# Mass renormalisation and energy shift in a band of finite width: a wrong attempt and its repair

**The attempt in Section 2 is wrong.** It drops the arctan factor from the energy integral over a finite band. It thereby reaches a mass renormalisation that does not depend on the bandwidth, and a chemical potential that puts the Fermi surface in the wrong place. I mark its false equations with a W. The equations with plain numbers hold, and I reuse them in the repair.

## 1. Model and equations

I set $\hbar=k_B=1$ and take the normal state in the limit $T\to0$, so that Matsubara sums become integrals along the imaginary frequency axis. The density of states per spin is a constant $N$ for $-W_b<\xi<W_a$ and zero outside, with $W_a,W_b>0$ and total width $W=W_a+W_b$. I measure $\xi$ from the chemical potential of the uncoupled band, so the density per spin is $n=NW_b$. When the coupling is switched on, the chemical potential moves by $\delta\mu$.

The electrons couple with a momentum-independent matrix element $g$ to one Einstein mode of fixed frequency $\omega_0$. I keep the one-phonon exchange diagram with the dressed electron propagator, leave out vertex corrections and the Coulomb interaction, and count the static Hartree shift as part of the band energies. My abbreviations are

$$\lambda=\frac{2Ng^2}{\omega_0},\qquad \Lambda(\nu)=\frac{\lambda\omega_0^2}{\nu^2+\omega_0^2},\qquad c=\frac{\lambda\omega_0}{2}.$$

I split the self-energy as $\Sigma(i\omega)=\chi(\omega)-iS(\omega)$ with $S=\omega(Z-1)$. The functions $Z$ and $\chi$ are real and even in $\omega$, and I consider solutions with $Z>0$. The propagator is

$$G(i\omega,\xi)=\frac{1}{i\Omega-\xi-s},\qquad \Omega=\omega Z(\omega),\qquad s=\chi(\omega)-\delta\mu. \tag{1}$$

Continued to small real frequency, it has a pole at the energy $[\xi+\chi(0)-\delta\mu]/Z(0)$. The mass ratio is therefore $m^*/m=Z(0)$, and the Fermi surface lies at the band energy $\xi_F=\delta\mu-\chi(0)$.

The self-energy obeys

$$\Sigma(i\omega)=\int_{-\infty}^{\infty}\frac{d\omega'}{2\pi}\,\Lambda(\omega-\omega')\int_{-W_b}^{W_a}d\xi\;G(i\omega',\xi). \tag{2}$$

Its imaginary and real parts are the self-consistent equations

$$S(\omega)=\int\frac{d\omega'}{2\pi}\,\Lambda(\omega-\omega')A(\omega'),\qquad \chi(\omega)=-\int\frac{d\omega'}{2\pi}\,\Lambda(\omega-\omega')L(\omega'), \tag{3}$$

with the two energy integrals

$$A=\int_{-W_b}^{W_a}\frac{\Omega\,d\xi}{\Omega^2+(\xi+s)^2},\qquad L=\int_{-W_b}^{W_a}\frac{(\xi+s)\,d\xi}{\Omega^2+(\xi+s)^2}. \tag{4}$$

The occupation of a state is $\tfrac12+\int(d\omega/2\pi)\,\mathrm{Re}\,G$. Summing it over the band gives the density that fixes $\delta\mu$:

$$n=N\left[\frac W2-\frac1\pi\int_0^\infty L(\omega)\,d\omega\right]. \tag{5}$$

By "first order" I mean first order in $\lambda$ at fixed $\omega_0$, $W_a$ and $W_b$, which amounts to putting $\Omega=\omega$ and $s=0$ on the right of (3). At that order the frequency integral can be done for each band state separately. I close the contour in the half-plane that does not contain the electron pole and pick up the pole of $\Lambda$ at $\omega'=\omega+i\omega_0\,\mathrm{sgn}\,\xi$:

$$\int\frac{d\omega'}{2\pi}\,\frac{\Lambda(\omega-\omega')}{i\omega'-\xi}=\frac{c}{i\omega-\xi-\omega_0\,\mathrm{sgn}\,\xi}. \tag{6}$$

## 2. The wrong attempt

**Energy integrals.** The integrand of $L$ falls off as $1/\xi$, so I keep both band edges:

$$L=\frac12\ln\frac{\Omega^2+(W_a+s)^2}{\Omega^2+(W_b-s)^2}. \tag{7}$$

The integrand of $A$ is a Lorentzian of half-width $|\Omega|$. I argue, falsely, that I want $Z$ at zero frequency, where the Lorentzian is narrow and lies inside the band, and that I may therefore give it its full area:

$$A(\omega)=\pi\,\mathrm{sgn}\,\omega\qquad\text{(wrong)}. \tag{W1}$$

**Mass.** With (W1) the unknowns drop out of the right side of the first equation in (3), and no iteration is needed. The sign function cancels the two tails of the kernel against each other and leaves

$$S_{\rm W}(\omega)=\frac12\int_{-\omega}^{\omega}\Lambda(\nu)\,d\nu=2c\arctan\frac{\omega}{\omega_0}\qquad\text{(wrong)}. \tag{W2}$$

Dividing by $\omega$ and letting $\omega\to0$, I get

$$Z_{\rm W}(0)=1+\lambda\qquad\text{(wrong)}. \tag{W3}$$

**Energy shift.** At first order $\chi$ does not involve $A$. I integrate the real part of (6) over the band. The terms from $\xi=0$ cancel between the upper and lower parts, and the edges give

$$\chi(\omega)=\frac c2\ln\frac{\omega^2+(W_b+\omega_0)^2}{\omega^2+(W_a+\omega_0)^2}, \tag{8}$$

$$\chi(0)=\frac{\lambda\omega_0}{2}\ln\frac{W_b+\omega_0}{W_a+\omega_0}. \tag{9}$$

**Chemical potential.** I expand (7) about $\Omega=\omega$, $s=0$. The change is $\delta L=QS+P(\chi-\delta\mu)$, where

$$P=\frac{W_a}{\omega^2+W_a^2}+\frac{W_b}{\omega^2+W_b^2},\qquad Q=\frac{\omega}{\omega^2+W_a^2}-\frac{\omega}{\omega^2+W_b^2}.$$

Since $\int_0^\infty P\,d\omega=\pi$, the first-order change of the density (5) is

$$\frac{\delta n}{N}=\delta\mu-\frac1\pi\int_0^\infty\left(P\chi+QS\right)d\omega. \tag{10}$$

I need two integrals, for $p>0$ and with all energies in one fixed unit:

$$\begin{aligned}\frac1\pi\int_0^\infty P\,\ln(\omega^2+p^2)\,d\omega&=\ln\left[(p+W_a)(p+W_b)\right],\\ \frac1\pi\int_0^\infty Q\,\arctan\frac\omega p\,d\omega&=\frac12\ln\frac{p+W_b}{p+W_a}.\end{aligned} \tag{11}$$

Both follow by differentiating with respect to $p$, which makes the integrands rational, and fixing the constant at $p\to\infty$. I apply the first to (8), with $p=W_b+\omega_0$ and $p=W_a+\omega_0$. The factors $W+\omega_0$ cancel, and

$$\frac1\pi\int_0^\infty P\chi\,d\omega=\frac{\lambda\omega_0}{4}\ln\frac{2W_b+\omega_0}{2W_a+\omega_0}\equiv D. \tag{12}$$

The second, applied to (W2) with $p=\omega_0$, gives $c\ln[(W_b+\omega_0)/(W_a+\omega_0)]$, which is $\chi(0)$. The condition $\delta n=0$ then yields

$$\delta\mu_{\rm W}=\chi(0)+D\qquad\text{(wrong)}. \tag{W4}$$

My wrong answer is thus that the finite band leaves the mass ratio at $1+\lambda$ and moves the chemical potential by $\chi(0)+D$.

## 3. The symptom

**The mass enhancement survives the removal of the band.** I hold $N$, $g$ and $\omega_0$ fixed, so that $\lambda$ is fixed, and let $W_a$ and $W_b$ shrink to zero. The number $NW$ of states into which an electron can scatter goes to zero, and the shift (9) goes to zero with it. Yet (W3) still gives the full enhancement $\lambda$.

Equation (6) turns this into an inequality. The states in an interval $d\xi$ contribute $c\,d\xi/(|\xi|+\omega_0)^2$ to $Z(0)-1$, which is at most $c\,d\xi/\omega_0^2$. At first order, therefore,

$$Z(0)-1\le\frac{\lambda W}{2\omega_0}.$$

The result (W3) breaks this inequality for every band with $W<2\omega_0$. Higher orders cannot be the cause, because (W2) is itself linear in $\lambda$.

Two further checks show that the fault is not confined to such narrow bands.

**The self-energy does not decay.** At large $\omega$ the right side of (6) tends to $c/(i\omega)$ for every state of the band. The first-order self-energy must then fall off as

$$S(\omega)\simeq\frac{cW}{\omega}.$$

The function (W2) tends to the constant $\pi c$ instead, whatever the width.

**The Fermi surface moves at fixed density.** For a normal Fermi liquid at zero temperature that is connected perturbatively to the uncoupled band, Luttinger's theorem equates the density to the number of states inside the Fermi surface. Here that means $n=N(W_b+\xi_F)$, so fixed density requires $\xi_F=0$. From (W4) I get $\xi_F=D$, which by (12) differs from zero whenever $W_a\ne W_b$.

The even part (8) vanishes with the band and decays at large frequency. The first two failures concern the odd part $S$, and the band enters $S$ through $A$. That sends me back to (W1).

## 4. The faulty line

The faulty line is (W1). The antiderivative of the Lorentzian in (4) is $\arctan[(\xi+s)/\Omega]$, and between the band edges it gives

$$A=\pi\,\mathrm{sgn}(\omega)\,\theta(\omega),\qquad \theta=\frac1\pi\left[\arctan\frac{W_a+s}{|\Omega|}+\arctan\frac{W_b-s}{|\Omega|}\right]. \tag{13}$$

The factor $\theta$ is the fraction of the Lorentzian's area that lies inside the band, so $0<\theta<1$ at every nonzero frequency. For a symmetric band with $s=0$ it reduces to $(2/\pi)\arctan(W_a/|\Omega|)$. I had replaced it by 1.

My argument confused the external frequency with the integration variable. It is true that $\theta\to1$ as $\omega\to0$ when the Fermi surface lies inside the band. But $A$ enters (3) at $\omega'$, which runs over the whole width of the kernel even when $\omega=0$. To see which frequencies count, I use the oddness of $A$ to fold the integral:

$$S(\omega)=\frac12\int_0^\infty\left[\Lambda(\omega-\omega')-\Lambda(\omega+\omega')\right]\theta(\omega')\,d\omega'. \tag{14}$$

Differentiating at $\omega=0$ gives

$$Z(0)-1=\lambda\langle\theta\rangle,\qquad \langle\theta\rangle=\int_0^\infty\frac{2\omega_0^2\,\omega'}{(\omega'^2+\omega_0^2)^2}\,\theta(\omega')\,d\omega'. \tag{15}$$

This relation holds for the self-consistent solution as well as at first order. The weight integrated from zero up to $\omega'$ is $\omega'^2/(\omega'^2+\omega_0^2)$. It is thus normalised to one, and half of it lies above $\omega_0$. The zero-frequency mass samples $\theta$ at frequencies of the order of the phonon frequency, and setting $\theta=1$ overestimates it for every finite band.

## 5. The mended derivation

The mended self-consistent system consists of (14) with $\theta$ from (13), the second equation of (3) with $L$ from (7), and the density condition (5). Both $\theta$ and $L$ depend on $Z$, $\chi$ and $\delta\mu$, so the three equations are coupled. The decoupling in Section 2 was produced by (W1).

### Mass and energy shift at first order

With $\Omega=\omega$ and $s=0$, the integral (14) is the same as minus the imaginary part of (6) integrated over the band:

$$S(\omega)=c\int_{-W_b}^{W_a}\frac{\omega\,d\xi}{\omega^2+(|\xi|+\omega_0)^2}.$$

The parts above and below $\xi=0$ each give a difference of two arctangents, and their sum is

$$S(\omega)=c\left[2\arctan\frac{\omega}{\omega_0}-\arctan\frac{\omega}{W_a+\omega_0}-\arctan\frac{\omega}{W_b+\omega_0}\right]. \tag{16}$$

The first term is (W2). The other two subtract what the same integrand would collect from $\xi>W_a$ and $\xi<-W_b$. My attempt had counted these nonexistent states in $S$ while leaving them out of $\chi$.

The slope of (16) at the origin is $c\,[2/\omega_0-1/(W_a+\omega_0)-1/(W_b+\omega_0)]$. Together with (9), which did not use (W1), this gives the first-order result

$$\boxed{\begin{aligned}Z(0)-1&=\frac\lambda2\left[\frac{W_a}{W_a+\omega_0}+\frac{W_b}{W_b+\omega_0}\right],\\ \chi(0)&=\frac{\lambda\omega_0}{2}\ln\frac{W_b+\omega_0}{W_a+\omega_0}.\end{aligned}} \tag{17}$$

By (6), states below the chemical potential push the level at the Fermi surface up, and states above push it down. The logarithm vanishes if and only if $W_a=W_b$, which for this flat band is the condition of particle-hole symmetry.

Equations (8) and (16) are now the real part and minus the imaginary part, at $z=i\omega$, of one analytic function:

$$\Sigma(z)=c\left[\ln\frac{\omega_0-z}{W_a+\omega_0-z}+\ln\frac{W_b+\omega_0+z}{\omega_0+z}\right].$$

It is real for real $|z|<\omega_0$, and $\Sigma(0)$ and $-\Sigma'(0)$ reproduce the two lines of (17).

### Chemical potential at first order

I insert (16) into (10) and use the second integral of (11) three times. The first term of (16) gives $\chi(0)$ as before. The two edge terms give

$$-\frac c2\left[\ln\frac{W+\omega_0}{2W_a+\omega_0}+\ln\frac{2W_b+\omega_0}{W+\omega_0}\right]=-D,$$

which cancels the contribution (12) of the even part. Hence

$$\delta n=N\left[\delta\mu-\chi(0)\right],\qquad\text{so that}\qquad \delta\mu=\chi(0)\quad\text{at fixed density}. \tag{18}$$

If I held the chemical potential fixed in an asymmetric band, the density would change by $-N\chi(0)$. The readjustment $\delta\mu$ is itself of order $\lambda$, so it feeds back into (17) at second order.

### The three checks again

The enhancement in (17) goes to zero with the band, and it obeys the inequality of Section 3 because each denominator exceeds $\omega_0$. At large $\omega$ I use $\arctan(\omega/p)\simeq\pi/2-p/\omega$ in (16); the constants cancel and leave $cW/\omega$. Finally, (18) gives $\xi_F=0$, as Luttinger's theorem requires.

### A bound for the self-consistent solution

I can also bound the mass without expanding in $\lambda$. For positive $\omega$ and $\omega'$ the bracket in (14) is positive, and so is $\theta$. It follows that $Z>1$ and $|\Omega|>|\omega|$. A window of length $W$ captures the largest part of a Lorentzian when it is centred on the peak. For any $s$ and any $\omega>0$, therefore,

$$\theta(\omega)\le\frac2\pi\arctan\frac{W}{2\Omega}\le\frac2\pi\arctan\frac{W}{2\omega}.$$

The last expression is the first-order $\theta$ of a symmetric band with $W_a=W_b=W/2$, whose average I can read from (17). With (15) I obtain

$$Z(0)-1\le\frac{\lambda W}{W+2\omega_0},\qquad Z_{\rm W}(0)-Z(0)\ge\frac{2\lambda\omega_0}{W+2\omega_0}. \tag{19}$$

This holds for every solution of (3) with $Z>0$, at any coupling and any filling. Iterating the mended equations cannot bring back $1+\lambda$.

## 6. Size of the error for a density-of-states peak

As a stand-in for a density-of-states peak in a hydride superconductor such as H₃S, I take a box-shaped peak with assumed parameters: $\omega_0$ = 150 meV, $\lambda$ = 2, $W_a$ = 200 meV and $W_b$ = 400 meV. All numbers below belong to this model and are not properties of the compound. I begin with the peak alone, with no states outside it.

At first order the omitted factor is $\theta(\omega_0)$ = 0.681 at the phonon frequency, and its average is $\langle\theta\rangle$ = 0.649. The table compares the attempt with the first-order formulas (17) and (18), evaluated at the assumed coupling.

| Quantity | Wrong attempt | Mended, first order | Excess over the mended value |
|---|---|---|---|
| $Z(0)-1$ | 2.00 | 1.30 | 54 % |
| $m^*/m$ | 3.00 | 2.30 | 31 % |
| $\chi(0)$ in meV | 67.8 | 67.8 | none |
| $\delta\mu$ in meV | 108.8 | 67.8 | 60 % |
| $\xi_F$ in meV | 41.0 | 0 | 41.0 meV |

The relative errors in $Z(0)-1$ and $\delta\mu$ do not depend on the assumed $\lambda$, since both versions of these quantities are linear in it. The value of $\chi(0)$ is the same in both columns, so checking it would not have exposed the slip.

The Fermi surface of the attempt encloses 10 % more states than there are electrons. Leaving the chemical potential unadjusted in the mended theory would, by (18), lower the density by 17 %. If I used (W3) to read a coupling constant from the mended mass, I would get 1.30 in place of 2.

For the self-consistent equations, (19) limits the mass ratio to at most 2.33. The wrong value exceeds the self-consistent one by at least 0.667, or 28.6 %.

To see how the errors depend on the width, I scale both edges together at fixed $\lambda$ and $\omega_0$. The entries are again of first order.

| $W_a$, $W_b$ in eV | Mended $Z(0)$ | Excess of $Z_{\rm W}(0)$ | Mended $\delta\mu$ in meV | Error $D$ in meV |
|---|---|---|---|---|
| 0.1, 0.2 | 1.97 | 52.2 % | 50.5 | 33.9 |
| 0.2, 0.4 | 2.30 | 30.5 % | 67.8 | 41.0 |
| 0.6, 1.2 | 2.69 | 11.6 % | 88.2 | 47.7 |
| 2.0, 4.0 | 2.89 | 3.7 % | 98.6 | 50.6 |

The mass error dies away as the band widens. For a symmetric band, (17) makes the relative excess of $\lambda$ over $Z(0)-1$ equal to $\omega_0/W_a$. Bringing it down to 5 % with the assumed phonon takes a half-width of 3.0 eV.

The error in the chemical potential does not die away. For wide bands at fixed $W_b/W_a\ne1$, equations (9) and (12) give $\chi(0)\to c\ln(W_b/W_a)$ and $D\to(c/2)\ln(W_b/W_a)$, so the wrong $\delta\mu$ tends to $3/2$ of the right one. The function $Q$ in (10) samples frequencies of the order of the bandwidth, and there (W2) differs from (16) by an amount of order $c$ however wide the band is.

How much of each error is left as the band widens? I plot the relative excess of the wrong $m^*/m$ and $\delta\mu$ over their mended values against the total width $W$, at fixed $\lambda$ = 2, $\omega_0$ = 150 meV and $W_b/W_a$ = 2. The first-order mass excess falls towards zero, just above the least excess that (19) allows for the self-consistent solution, whereas the excess $D/\chi(0)$ of the chemical potential, 60 % for the assumed peak, levels off at 50 %.

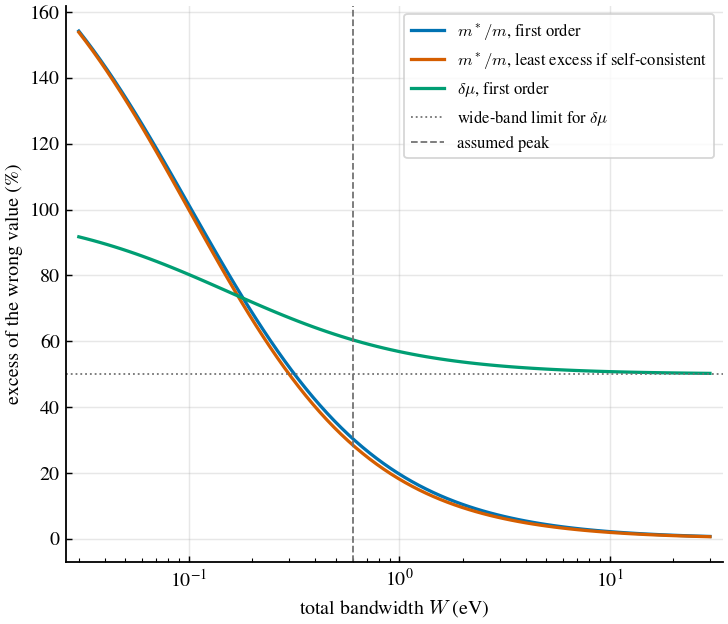

Last, I put the peak on a flat background with the same $g$, whose edges I send to infinity symmetrically. Let the peak supply a fraction $f$ of the density of states at the chemical potential, and let $\lambda$ be the total coupling. The first-order self-energy is linear in the density of states, and the background has $\theta=1$ and contributes nothing to $\chi$. The shift is then $f$ times (9), and the mass error is

$$Z_{\rm W}(0)-Z(0)=\frac{f\lambda}{2}\left[\frac{\omega_0}{W_a+\omega_0}+\frac{\omega_0}{W_b+\omega_0}\right].$$

With an assumed $f$ = 0.5 and the original edges, the shift is 33.9 meV and the mended mass ratio is 2.65. The wrong value 3.00 is then too large by 13 %.